\textbf{Student:} The pressure drop needed for water to condense at the wafer edge is given, as a fraction of the initial pressure, by
\begin{equation}\label{eq:lin}
x_0=\frac{\ln(S/\phi)}{A-1},\qquad A=\frac{g-1}{g}\,\frac{L}{RT_0},
\end{equation}
provided the drop is ``small''. Small compared with what, and with what error?

\textbf{Lecturer:} Fix the model first. We treat the gas that leaves the closing gap ahead of the bonding front as a closed parcel. It starts at pressure $p_0$, temperature $T_0$ and relative humidity $\phi$, and expands at the edge to pressure $p$ and temperature $T$. The fractional drop is $x=(p_0-p)/p_0$, positive for decompression. The saturation ratio is $s=p_v/p_{\rm sat}(T)$, where $p_v$ is the partial pressure of water and $p_{\rm sat}$ is its saturation pressure over a flat liquid surface, so $s$ starts at $\phi$. Condensation is taken to begin when $s$ reaches a prescribed value $S>\phi$. Call the drop at that point $x_*$; then $x_0$ is an approximation to $x_*$.

\textbf{Student:} What are you assuming besides smallness?

\textbf{Lecturer:} The moist gas is an ideal mixture with a constant heat capacity ratio $g$. It expands reversibly and adiabatically. No water leaves the vapour before $s$ reaches $S$, so its mole fraction is fixed. The saturation pressure obeys the Clausius--Clapeyron equation with a constant molar latent heat $L$ and with the liquid volume neglected; $R$ is the gas constant. Finally, $A>1$. We keep all of these and drop smallness alone.

\textbf{Student:} Then show me the step where smallness comes in.

\textbf{Lecturer:} Write $k=(g-1)/g=R/C_p$, with $C_p$ the molar heat capacity at constant pressure. The adiabatic condition $C_p\,dT=RT\,dp/p$, the fixed mole fraction and the Clausius--Clapeyron equation give, in turn,
\begin{equation}\label{eq:three}
T=T_0(1-x)^k,\qquad \frac{dp_v}{p_v}=\frac{dp}{p},\qquad
\frac{dp_{\rm sat}}{p_{\rm sat}}=\frac{L}{RT}\,\frac{dT}{T}.
\end{equation}
Define $\ell=\ln(s/\phi)$. Subtracting the third relation from the second, and using $dT/T=k\,dp/p$ and $dp/p=-dx/(1-x)$, we get
\begin{equation}\label{eq:slope}
\frac{d\ell}{dx}=\frac{D}{1-x},\qquad
D=\frac{kL}{RT}-1=A(1-x)^{-k}-1 .
\end{equation}
The first term of $D$ is the fall of the saturation pressure on cooling, and the $-1$ is the dilution of the vapour. Smallness has not been used yet. It enters when we freeze this slope at its initial value $A-1$. Then $\ell=(A-1)x$, and setting $\ell$ equal to $\lambda=\ln(S/\phi)$ gives (\ref{eq:lin}).

\textbf{Student:} So you freeze two things, the pressure in the denominator and the temperature in $D$. Couldn't their errors cancel?

\textbf{Lecturer:} They have the same sign. As $x$ grows, $1-x$ falls and the positive quantity $D$ rises, and both changes steepen the slope. Integrating (\ref{eq:slope}) with nothing frozen gives
\begin{equation}\label{eq:full}
\ell(x)=\ln(1-x)+\frac{A}{k}\left[(1-x)^{-k}-1\right].
\end{equation}
This increases monotonically from zero and diverges as $x\to1$, so $\ell(x_*)=\lambda$ has one root between $0$ and $1$.

\textbf{Student:} That defines the root, but I asked for the error as a formula.

\textbf{Lecturer:} Regard $x$ as a function of $\ell$, and let primes denote derivatives with respect to $\ell$. From (\ref{eq:slope}), $x'=(1-x)/D$. Since $dD/dx=k(D+1)/(1-x)$, we also have $D'=k(D+1)/D$. Differentiating $x'$ once more,
\begin{equation}\label{eq:curv}
x''=-(1-x)\left[\frac{1+k}{D^2}+\frac{k}{D^3}\right].
\end{equation}
At $\ell=0$, where $x=0$ and $D=A-1$, this equals $-(A-1+kA)/(A-1)^3$. The Taylor expansion $x_*=\lambda x'(0)+\frac12\lambda^2x''(0)+O(\lambda^3)$, with $\lambda=(A-1)x_0$, then gives the corrected threshold
\begin{equation}\label{eq:corr}
x_1=x_0\,(1-c\,x_0),\qquad c=\frac12+\frac{kA}{2(A-1)},
\end{equation}
with $x_*=x_1+O(x_0^3)$ at fixed $A$ and $k$. The first relative correction is $-cx_0$, so ``small'' means $cx_0\ll1$. Because $c$ diverges as $A\to1$, a drop that is small compared with $p_0$ does not by itself meet this condition.

\textbf{Student:} That $\frac12$ contains no property of the gas. Isn't it just a consequence of how you measure the drop?

\textbf{Lecturer:} It is. In terms of the logarithmic drop $y=\ln(p_0/p)$, equation (\ref{eq:full}) becomes
\begin{equation}\label{eq:log}
\ell=-y+\frac{A}{k}\left(e^{ky}-1\right)=(A-1)\,y+\frac{kA}{2}\,y^2+O(y^3).
\end{equation}
The threshold in this variable is $x_0-kAx_0^2/[2(A-1)]$ to second order, without the $\frac12$. Converting back through $x=1-e^{-y}=y-y^2/2+\dots$ restores it. The second part of $c$ survives the change of variable, because it comes from the growth of $L/(RT)$ as the parcel cools.

\textbf{Student:} You have replaced one truncated series by another. The terms you left out could still undo the correction.

\textbf{Lecturer:} Equation (\ref{eq:curv}) rules that out. Taylor's theorem with the Lagrange remainder gives $x_*=x_0+\frac12\lambda^2x''(\xi)$ for some $\xi$ between $0$ and $\lambda$. Along the expansion $1-x$ falls and $D$ rises, so $x''$ stays negative and shrinks in magnitude. Hence $x''(0)<x''(\xi)<0$, and
\begin{equation}\label{eq:bound}
x_0\,(1-c\,x_0)<x_*<x_0 .
\end{equation}
This holds for every $\lambda>0$. The linear formula overestimates the threshold, and the first correction is an upper bound on the amount.

\textbf{Student:} Then put in numbers. Take humid hydrogen at $T_0=300$ K, with $\phi=0.85$ and $S=1.1$.

\textbf{Lecturer:} We represent it by a model gas with two assumed parameters: $g=1.4$ for the moist mixture as a whole, and $L=44$ kJ/mol. The results are those of this model. We find $k=0.286$, $A=5.04$ and $\lambda=0.258$, so (\ref{eq:lin}) gives a drop of 6.38\,\% of $p_0$. The coefficient is $c=0.678$, of which 0.178 comes from the cooling. The first correction therefore lowers the threshold by 4.33\,\% of its value, to 6.106\,\% of $p_0$.

Solving (\ref{eq:full}) numerically gives a drop of 6.116\,\%, inside the bounds (\ref{eq:bound}), at which the parcel has cooled by 5.36 K. Relative to that root, $x_0$ is too high by 4.4\,\% and $x_1$ is too low by 0.16\,\%. The first correction removes more than nine tenths of the error.

\textbf{Student:} That looks too good. Integrating the last relation in (\ref{eq:three}) over that cooling, I find that the saturation pressure falls by 27.5\,\%. How can a linear formula follow so large a change that closely?

\textbf{Lecturer:} It is linear in $\ln s$, so the exponential in the saturation pressure is never expanded. Had we linearised $s$ itself, as $s=\phi\,[1+(A-1)x]$, the threshold would be
\begin{equation}\label{eq:crude}
\frac{S/\phi-1}{A-1}=x_0\,\frac{e^\lambda-1}{\lambda}
=x_0\left(1+\frac{\lambda}{2}+\dots\right).
\end{equation}
Here that is a drop of 7.28\,\%, which exceeds the root by 19\,\%. The extra relative error is $\lambda/2$ to leading order, whereas that of (\ref{eq:lin}) is $cx_0=c\lambda/(A-1)$, or $0.168\,\lambda$ in our model.

The plot below shows the signed errors of all three estimates, relative to the numerical root $x_*$, against the initial humidity $\phi$, with $S=1.1$, $T_0=300$ K and the same $g$ and $L$. At every humidity shown $x_0$ lies above the root and $x_1$ slightly below it, as (\ref{eq:bound}) requires. All three errors grow in magnitude as the gas gets drier, and linearising $s$ itself is the worst choice throughout.

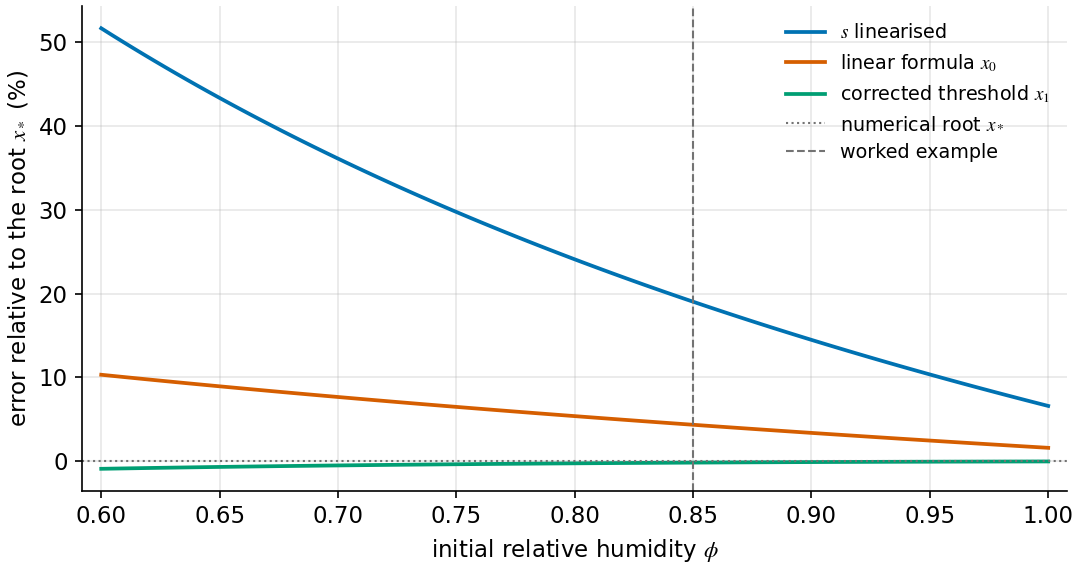

\textbf{Student:} Suppose I ignore the correction and let the parcel expand by $x_0$. How far do I overshoot?

\textbf{Lecturer:} If condensation is held off over the extra expansion, (\ref{eq:full}) gives $s=\phi\,e^{\ell(x_0)}=1.113$ instead of 1.1. The excess over saturation, $s-1$, is then 13\,\% larger than you intended. That exceeds the relative error in the drop because the overshoot in $s$ is now measured against the small difference $S-1$.

\textbf{Student:} And if I want $x_*$ to lie within 5\,\% of $x_0$, how dry may the gas be?

\textbf{Lecturer:} By (\ref{eq:bound}), $(x_0-x_*)/x_0$ is below a tolerance $\epsilon$ whenever $cx_0\le\epsilon$. Inserting (\ref{eq:lin}) turns this into the sufficient condition
\begin{equation}\label{eq:range}
\phi\ge S\exp\!\left[-\frac{\epsilon\,(A-1)}{c}\right].
\end{equation}
For your tolerance it is sufficient in this model that $\phi\ge0.817$, which your humidity of 0.85 satisfies. Both this condition and the bounds (\ref{eq:bound}) hold for a closed ideal parcel that expands reversibly and adiabatically, with constant $g$ and $L$, with $A>1$, and with no condensation before $s$ reaches $S$.